# Oxygen in a load lock: how does pump-purge cycling scale, and what sets its floor?

**Question.** My load lock has a volume of 0.02 m³ and starts full of air at 100 kPa. Each cycle pumps it to 1 kPa, closes the pump valve and refills it with nitrogen to 100 kPa. I want less than 2.5 ppm of oxygen. How does the result depend on the two pressures, the nitrogen purity, the walls and the number of cycles? Where does one regime give way to the next?

---

**Answer.** The starting oxygen shrinks by the pressure ratio in each cycle, while the feed gas and the walls set a floor that no number of cycles removes. With $r=P_L/P_H$,

$$x_n=x_f+(x_0-x_f)\,r^n,\qquad x_f=x_s+\frac{g\,(1-x_s)}{1-r}.$$

Here $x_n$ is the oxygen mole fraction at $P_H$ after $n$ cycles, and $x_s$ is that of the nitrogen feed. The walls release oxygen amounting to a fraction $g$ of the full charge in each cycle. Below, 1 ppm means a mole fraction of $10^{-6}$.

## Premises and derivation

The gas is ideal, well mixed and at one temperature $T$. Pumping leaves its composition unchanged. The walls release pure oxygen between the closing of the pump valve and the end of the fill, and none while the pump valve is open. The fill stops at total pressure $P_H$.

The full charge is $N_H=P_HV/(RT)$. After pumping, $rN_H$ remains. The walls add $gN_H$, so the feed supplies the rest, $(1-r-g)N_H$. This requires $0\le g\le 1-r$, with $0<r<1$. Counting oxygen gives

$$x_{n+1}=r\,x_n+(1-r-g)\,x_s+g .$$

Setting $x_{n+1}=x_n=x_f$ gives the floor above. Subtracting the fixed-point equation leaves $x_{n+1}-x_f=r(x_n-x_f)$, and $n$ repetitions give the law.

## Dimensional analysis

The dimensional inputs are $P_L$, $P_H$, $V$, $RT$ and the amount $N_w$ released by the walls per cycle. They involve three independent dimensions: pressure, volume and amount. Five quantities therefore form two groups,

$$r=\frac{P_L}{P_H},\qquad g=\frac{N_wRT}{P_HV}.$$

The remaining inputs $n$, $x_0$ and $x_s$ are already pure numbers. Two scalings follow:

- For a fixed release per wall area, $g\propto A/V$. Halving every length of the chamber doubles $g$.
- Doubling both pressures at fixed $N_w$ and $T$ keeps $r$ and halves $g$.

For $x_0\ne x_f$, the reduced variable $(x_n-x_f)/(x_0-x_f)=r^n$ puts all cases with the same $r$ on one curve. Feed purity and wall release move the floor but leave the decay factor per cycle unchanged.

## Few cycles, many cycles

Two exact rearrangements show the two ends:

$$x_n=x_0r^n\left[1+\frac{x_f}{x_0}\left(r^{-n}-1\right)\right]
=x_f\left[1+\left(\frac{x_0}{x_f}-1\right)r^n\right].$$

While the second term in the first bracket is small, dilution rules. When the second term in the last bracket is small, the floor rules. I place the crossover where the remaining excess equals the floor, so that $x_n=2x_f$:

$$n_*=\frac{\ln(x_0/x_f-1)}{\ln(1/r)}\qquad(x_0>2x_f).$$

A target $x_t=(1+\varepsilon)x_f$ needs

$$n=n_*+\frac{\ln(1/\varepsilon)}{\ln(1/r)},$$

rounded up to a whole number. The count diverges logarithmically as the target approaches the floor.

The starting fraction enters linearly, with slope $r^n$. At fixed $n$, the same crossover lies at $x_0=x_f(1+r^{-n})$. For $x_0<x_f$, cycling raises the oxygen fraction towards the floor.

## Deep and shallow pumping

**Small $r$.** At fixed $g$,

$$x_f=x_s+g(1-x_s)\,(1+r+r^2+\dots).$$

The floor tends to $x_s+g(1-x_s)$, with leading correction $g(1-x_s)r$. A deeper vacuum removes old gas, but it does not remove what enters during the next fill. After one cycle,

$$x_1=x_s+g(1-x_s)+r(x_0-x_s).$$

The leftover term equals the limiting floor at

$$r_1=\frac{x_s+g(1-x_s)}{x_0-x_s}.$$

Below $r_1$, the first cycle is already dominated by feed and walls.

**$r$ near 1.** Put $\delta=1-r$ and let $G=n\delta$ be the total gas admitted, in full charges. At fixed $G$,

$$r^n=e^{n\ln(1-\delta)}=e^{-G}\left[1-\frac{G\delta}{2}+O(\delta^2)\right].$$

Many shallow cycles thus approach exponential dilution, and finite depth improves on it at first order. The gas admitted per factor $e$ of dilution, with $n$ treated as continuous, is

$$\frac{1-r}{\ln(1/r)}=\int_0^1 r^s\,ds .$$

The integrand increases with $r$ for every $s>0$, so deeper cycles use less gas for the same dilution. The cost tends to $1-\delta/2$ charges near $r=1$ and to $1/\ln(1/r)$ for small $r$.

## Feed-limited and wall-limited floors

The two contributions to the floor are equal, and $x_f=2x_s$, at

$$g_\times=\frac{(1-r)x_s}{1-x_s}.$$

- For $g\ll g_\times$, the floor is $x_s$, with leading correction $g(1-x_s)/(1-r)$.
- For $g\gg g_\times$, the floor is $g/(1-r)$, with correction $x_s[1-g/(1-r)]$.

These are also the large and small regimes of $x_s$ at fixed $g$. At the upper end of either parameter, the useful form is

$$1-x_f=(1-x_s)\left(1-\frac{g}{1-r}\right).$$

The nitrogen fraction vanishes linearly as $g\to1-r$, where the walls supply the whole fill, or as $x_s\to1$, where the feed is oxygen.

## When wall release depends on time

Fixed $g$ makes the floor rise as $r\to1$. A shorter fill, however, gives the walls less time. Let them release oxygen at constant throughput $Q_w$, in pressure times volume per time. After the pump valve closes, the chamber waits for a time $t_h$ and then fills at feed throughput $Q_s$ for a time $t_f$. The fill condition is

$$P_HV(1-r)=Q_st_f+Q_w(t_h+t_f).$$

Solving for $t_f$ and inserting it into $g=Q_w(t_h+t_f)/(P_HV)$ gives

$$g=\varphi(1-r)+(1-\varphi)b,\qquad \varphi=\frac{Q_w}{Q_s+Q_w},\quad b=\frac{Q_wt_h}{P_HV},$$

$$x_f=x_s+(1-x_s)\left[\varphi+\frac{(1-\varphi)b}{1-r}\right].$$

The condition $t_f\ge0$ means $1-r\ge b$. Without a wait, the floor is independent of $r$ and equals $(Q_sx_s+Q_w)/(Q_s+Q_w)$, the mixture of the two incoming streams. With a wait, the two wall terms cross at

$$(1-r)_\times=\frac{Q_st_h}{P_HV}.$$

For larger $1-r$, the constant term $\varphi$ is the larger of the two. For smaller $1-r$, the term $(1-\varphi)b/(1-r)$ is the larger.

## Numbers for the load lock

I use these assumed model parameters:

| Quantity | Assumed value |
|---|---:|
| starting oxygen fraction $x_0$ | 0.21 |
| oxygen in the nitrogen feed $x_s$ | 0.20 ppm |
| wall throughput of oxygen $Q_w$ | 5.0 × 10⁻⁵ Pa m³/s |
| feed throughput $Q_s$ | 100 Pa m³/s |
| wait before filling $t_h$ | 10 s |

The results belong to this model load lock. Its pressure ratio is $r=$ 0.010, and the fill takes 19.8 s. The wall release is $g=$ 0.745 ppm of a charge, above the crossover $g_\times=$ 0.198 ppm. The walls therefore contribute more to the floor than the feed does.

The floor is 0.953 ppm. A feed free of oxygen, with the same $g$, would lower it to 0.753 ppm. The dilution-to-floor crossover lies at $n_*=$ 2.67.

| Cycle $n$ | Pure dilution $x_0r^n$ (ppm) | Full law $x_n$ (ppm) |
|---:|---:|---:|
| 1 | 2100 | 2100 |
| 2 | 21 | 22.0 |
| 3 | 0.210 | 1.16 |
| 4 | 0.00210 | 0.955 |

**Three cycles meet your target; two do not.**

Changing the pumping depth while keeping $P_H$, both throughputs and the wait gives:

| $r$ | Floor (ppm) | Cycles to target | Gas admitted (charges) |
|---:|---:|---:|---:|
| 0.9 | 3.20 | not reached | – |
| 0.5 | 1.20 | 18 | 9 |
| 0.1 | 0.978 | 6 | 5.40 |
| 0.010 | 0.953 | 3 | 2.97 |

The first row fails because its floor exceeds the target. Setting $x_f=x_t$ gives the limiting pressure ratio

$$r_{\max}=1-\frac{(1-x_s)(1-\varphi)b}{x_t-x_s-(1-x_s)\varphi}.$$

Here it is 0.861, so $P_L$ must stay below 86.1 kPa for the target to be reachable at all. The two wall terms cross at $1-r=$ 0.500.

The more cycles are run, the higher the pressure $P_L$ at which the oxygen fraction $x_n$ settles onto the floor; the curve for one cycle stays well above it over the whole range shown. The curves hold $P_H=$ 100 kPa, $V=$ 0.02 m³ and the assumed parameters of the load lock fixed. Towards the right edge the floor itself rises through the target of 2.5 ppm, and beyond that point further cycles cannot reach it.

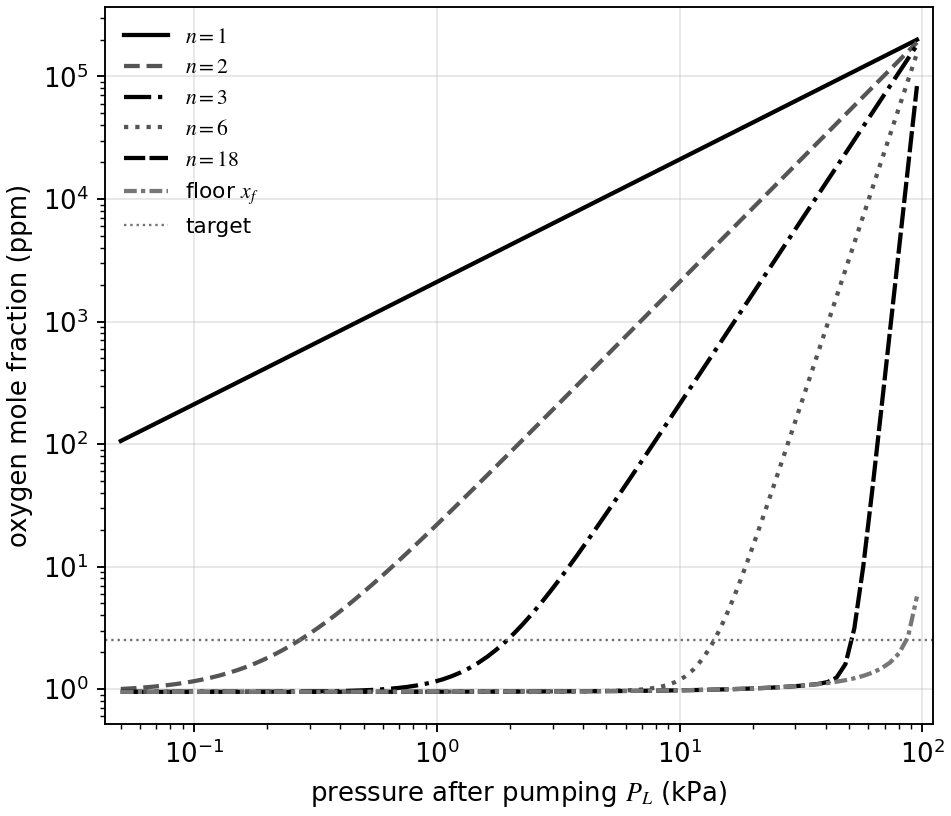

At the other extreme, holding $g$ at its value above, the single-cycle crossover is $r_1=$ 4.50 × 10⁻⁶, or $P_L=$ 0.450 Pa. Pumping far below that pressure gains little even in the first cycle, because the incoming oxygen then exceeds the leftover oxygen. To lower the final value further, reduce $x_s$, $Q_w$ or $t_h$.